# Guard-band bound for an array of ageing transistors

## Problem

A processor core contains $n$ logic pMOS transistors. After a fixed period of bias-temperature stress, transistor $i$ has a threshold-voltage shift of magnitude $X_i\ge 0$. The array fails if at least one shift exceeds the guard band $x$.

(a) Bound the failure probability for a given $x$.

(b) Find a guard band that keeps the failure probability at or below a prescribed $p$, with $0<p<1$.

(c) Compare this guard band with the one obtained from a normal distribution of equal mean and variance.

(d) Evaluate the results for ten million transistors.

## Premises and conventions

1. **Number of charged defects.** The number $K$ of charged defects in one transistor at the end of the stress period is Poisson distributed with mean $N>0$:
$$P(K=k)=e^{-N}\frac{N^k}{k!},\qquad k=0,1,2,\dots$$

2. **Effect of one defect.** Each charged defect adds a positive step $S_j$ to the shift. The steps are exponentially distributed with mean $h>0$, so their density is $e^{-s/h}/h$ for $s\ge 0$. They are independent of one another and of $K$.

3. **Additivity.** The shift is $X=S_1+\dots+S_K$, with $X=0$ when $K=0$.

4. **Array.** All $n$ shifts have the distribution of $X$. Independence between different transistors is not assumed, except where part (c) states it.

Here $N$ is a dimensionless mean count per transistor, $h$ and $x$ are voltages, and $\ln$ is the natural logarithm. Two abbreviations are used:
$$y=\frac{x}{h},\qquad L=\ln\frac{n}{p}.$$
Since $n\ge 1$ and $p<1$, $L>0$.

## Solution to (a): bound on the failure probability

### Step 1. Exponential moment of one step

Let $0\le t<1/h$. Then
$$E\!\left[e^{tS}\right]=\int_0^\infty e^{ts}\,\frac{e^{-s/h}}{h}\,ds=\frac1h\int_0^\infty e^{-(1-ht)s/h}\,ds=\frac{1}{1-ht}.$$
The integral converges because $1-ht>0$.

### Step 2. Exponential moment of the total shift

Given $K=k$, the shift is a sum of $k$ independent steps, so the exponential moment is the product of $k$ equal factors:
$$E\!\left[e^{tX}\mid K=k\right]=\frac{1}{(1-ht)^k}.$$
This also holds for $k=0$, where both sides equal 1. Averaging over the Poisson distribution gives
$$E\!\left[e^{tX}\right]=e^{-N}\sum_{k=0}^{\infty}\frac{1}{k!}\left(\frac{N}{1-ht}\right)^k=\exp\!\left[N\left(\frac{1}{1-ht}-1\right)\right]=\exp\!\left(\frac{Nht}{1-ht}\right).$$

The logarithm of this expression generates the cumulants. Its first two derivatives at $t=0$ are the mean and the variance:
$$\mu=Nh,\qquad \sigma^2=2Nh^2.$$
The factor 2 in the variance contains equal contributions from the random number of defects and from their random step heights: $N\,\mathrm{Var}(S)=Nh^2$ and $h^2\,\mathrm{Var}(K)=Nh^2$.

### Step 3. Markov's inequality

For $t>0$ the event $X\ge x$ is the same as the event $e^{tX}\ge e^{tx}$. Markov's inequality for the non-negative variable $e^{tX}$ gives
$$P(X>x)\le P(X\ge x)\le e^{-tx}E\!\left[e^{tX}\right]=\exp\!\left(\frac{Nht}{1-ht}-tx\right).$$
This holds for every $t$ with $0<t<1/h$, so the value that minimises the right-hand side may be chosen.

### Step 4. Choice of the best exponent

Set $u=1-ht$, so that $0<u<1$. With $t=(1-u)/h$ and $x=hy$, the exponent becomes
$$\phi(u)=N\left(\frac1u-1\right)-y(1-u)=\frac Nu+yu-N-y.$$
Completing the square in the first two terms gives
$$\frac Nu+yu=\left(\sqrt{\frac Nu}-\sqrt{yu}\right)^2+2\sqrt{Ny}.$$
The square vanishes when $N/u=yu$, that is, at
$$u_*=\sqrt{\frac Ny}.$$
For $x>Nh$ we have $y>N$, hence $0<u_*<1$, and the corresponding $t_*=(1-u_*)/h$ lies in the permitted interval. The minimum is
$$\phi(u_*)=2\sqrt{Ny}-N-y=-\left(\sqrt y-\sqrt N\right)^2.$$
Therefore, for one transistor,
$$P(X>x)\le\exp\!\left[-\left(\sqrt{\frac xh}-\sqrt N\right)^2\right],\qquad x>Nh.$$

### Step 5. From one transistor to the array

The array fails when at least one of the events $X_i>x$ occurs. The probability of a union is at most the sum of the probabilities, whatever the dependence between the events. Since the $n$ probabilities are equal,
$$\boxed{P\!\left(\max_i X_i>x\right)\le n\exp\!\left[-\left(\sqrt{\frac xh}-\sqrt N\right)^2\right],\qquad x>Nh.}$$

## Solution to (b): the guard band

### Step 6. Inversion of the bound

Require the right-hand side to be at most $p$. Dividing by $n$ and taking logarithms gives
$$\left(\sqrt{\frac xh}-\sqrt N\right)^2\ge L.$$
For $x>Nh$ the bracket is positive. The positive square root therefore gives
$$\sqrt{\frac xh}\ge\sqrt N+\sqrt L.$$
Both sides are positive, so squaring preserves the inequality. The smallest guard band certified by the bound is
$$\boxed{x_*=h\left(\sqrt N+\sqrt{\ln\frac np}\right)^2.}$$
Because $L>0$, $x_*>Nh$, as step 4 requires. Substitution confirms the result:
$$n\exp\!\left[-\left(\sqrt{\frac{x_*}{h}}-\sqrt N\right)^2\right]=n e^{-L}=p.$$
A larger guard band keeps the guarantee, since the event $\max_i X_i>x$ can only shrink as $x$ grows.

### Step 7. Transistors with unequal parameters

The same guard band covers an array in which transistor $i$ has its own parameters $N_i\le N$ and $h_i\le h$. Take $t_*$ from step 4 for the common values $N$ and $h$. Then $h_it_*\le ht_*<1$, and
$$\frac{N_ih_it_*}{1-h_it_*}\le\frac{Nht_*}{1-ht_*},$$
because the left-hand expression increases with both $N_i$ and $h_i$. Each transistor thus satisfies the single-transistor bound of step 4, and step 5 applies again. In this case $N$ and $h$ are upper limits for the array.

## Solution to (c): comparison with a normal distribution

### Step 8. Guard band from the normal distribution

Let $Z$ be normal with mean $\mu$ and variance $\sigma^2$. Its exponential moment is $\exp(\mu t+\sigma^2t^2/2)$. Markov's inequality then gives the exponent
$$-t(x-\mu)+\frac{\sigma^2t^2}{2},$$
which is smallest at $t=(x-\mu)/\sigma^2$. Hence, for $x>\mu$,
$$P(Z>x)\le\exp\!\left[-\frac{(x-\mu)^2}{2\sigma^2}\right].$$
Setting $n$ times this bound equal to $p$ yields
$$x_G=\mu+\sigma\sqrt{2L}=Nh+2h\sqrt{NL}.$$
Expanding the square in $x_*$ gives
$$x_*=Nh+2h\sqrt{NL}+hL=x_G+hL.$$
The two guard bands therefore differ by $hL$. This term comes from the exponential step heights and the Poisson count, which the normal distribution represents through their mean and variance alone.

### Step 9. Tail probability of the defect model

To judge both guard bands, the tail $q(y)=P(X>hy)$ is needed. The sum of $k\ge 1$ independent exponential variables of unit mean has the density $s^{k-1}e^{-s}/(k-1)!$. Indeed, the exponential moment of this density is $(1-\theta)^{-k}$ for $\theta<1$, equal to that of the sum, and an exponential moment that is finite around $\theta=0$ determines the distribution. Averaging over $K$ gives, for $y>0$,
$$q(y)=\sum_{k=1}^{\infty}e^{-N}\frac{N^k}{k!}\;\frac{1}{(k-1)!}\int_y^\infty s^{k-1}e^{-s}\,ds.$$
The term $k=0$ is absent because the shift is then zero.

If the sum stops at $k=M$, the discarded part is at most $P(K>M)$, since each tail integral divided by $(k-1)!$ is at most 1. Moreover,
$$P(K>M)=e^{-N}\sum_{k=M+1}^\infty\frac{N^k}{k!}\le\frac{N^{M+1}}{(M+1)!},$$
because $k!\ge(M+1)!\,(k-M-1)!$ for $k\ge M+1$, so that the sum is at most $e^N N^{M+1}/(M+1)!$.

The expected number of transistors whose shift exceeds $x=hy$ is $n\,q(y)$, by linearity of expectation. If the shifts of different transistors are also independent, the failure probability is
$$1-\left[1-q(y)\right]^n\ge 1-e^{-nq(y)},$$
where $1-q\le e^{-q}$ has been used.

## Solution to (d): ten million logic pMOS

The core has $n=$ 10⁷ transistors, and the permitted failure probability is $p=$ 0.01. The model parameters are an assumed mean count $N=$ 10 of charged defects per transistor and an assumed mean step $h=$ 2 mV. The numbers below belong to this model system.

**Mean and standard deviation.**
$$\mu=Nh,\qquad \sigma=h\sqrt{2N}.$$
These are 20 mV and 8.94 mV.

**Logarithm.** $L=\ln(n/p)=$ 20.72, so $\sqrt L=$ 4.552. With $\sqrt N=$ 3.162, the sum of the roots is 7.715.

**Guard band.** Squaring this sum and multiplying by $h$ gives
$$x_*=h\left(\sqrt N+\sqrt L\right)^2,$$
which is **119.0 mV**. When this value is rounded for a specification, rounding upward preserves the guarantee.

**Check against the tail of the model.** The series of step 9 is summed to $M=$ 80. The bound on the discarded part is less than one millionth of each tail computed here. At $x_*$ the expected number of transistors beyond the guard band is $nq=$ 3.82 × 10⁻⁴. This is smaller than $p$, as the derivation demands.

**Normal distribution.** The guard band $x_G$ is 77.58 mV, which is lower than $x_*$ by $hL=$ 41.4 mV. At $x_G$ the defect model gives an expected number $nq=$ 50.6 of transistors beyond the guard band. With independent transistors the failure probability then exceeds the permitted $p$, by the inequality of step 9. The normal guard band therefore does not meet the requirement in this model.

The expected number $nq$ of transistors beyond the guard band is still far above $p$ at $x_G$, whereas at $x_*$ it lies below $p$ and the bound of step 5 just reaches $p$. Both $nq$ and the bound are plotted against the guard band $x$ on a logarithmic scale, for fixed $n=$ 10⁷, $N=$ 10 and $h=$ 2 mV.

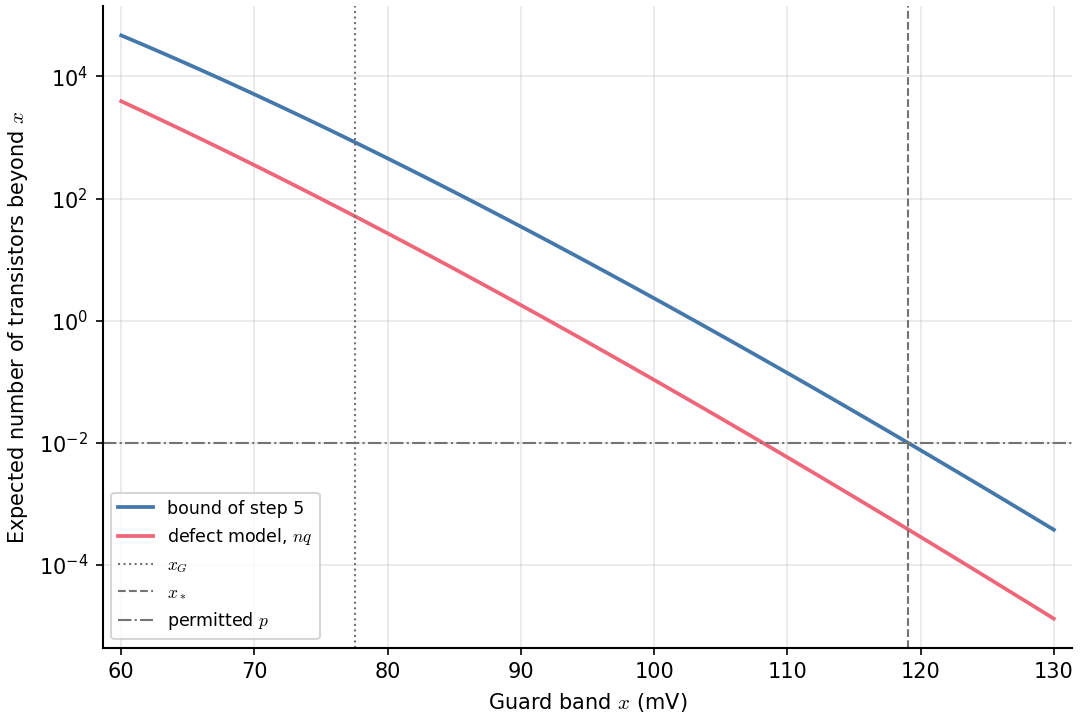

**Larger array.** Replacing $n$ by $10n$ at the same $p$, $N$ and $h$ raises $L$ by $\ln 10$. The guard band grows by 7.72 mV, to 126.7 mV.

**Answer.** For the stated defect model, a guard band of 119.0 mV keeps the probability that any of the ten million pMOS exceeds it at or below 0.01, whatever the dependence between transistors.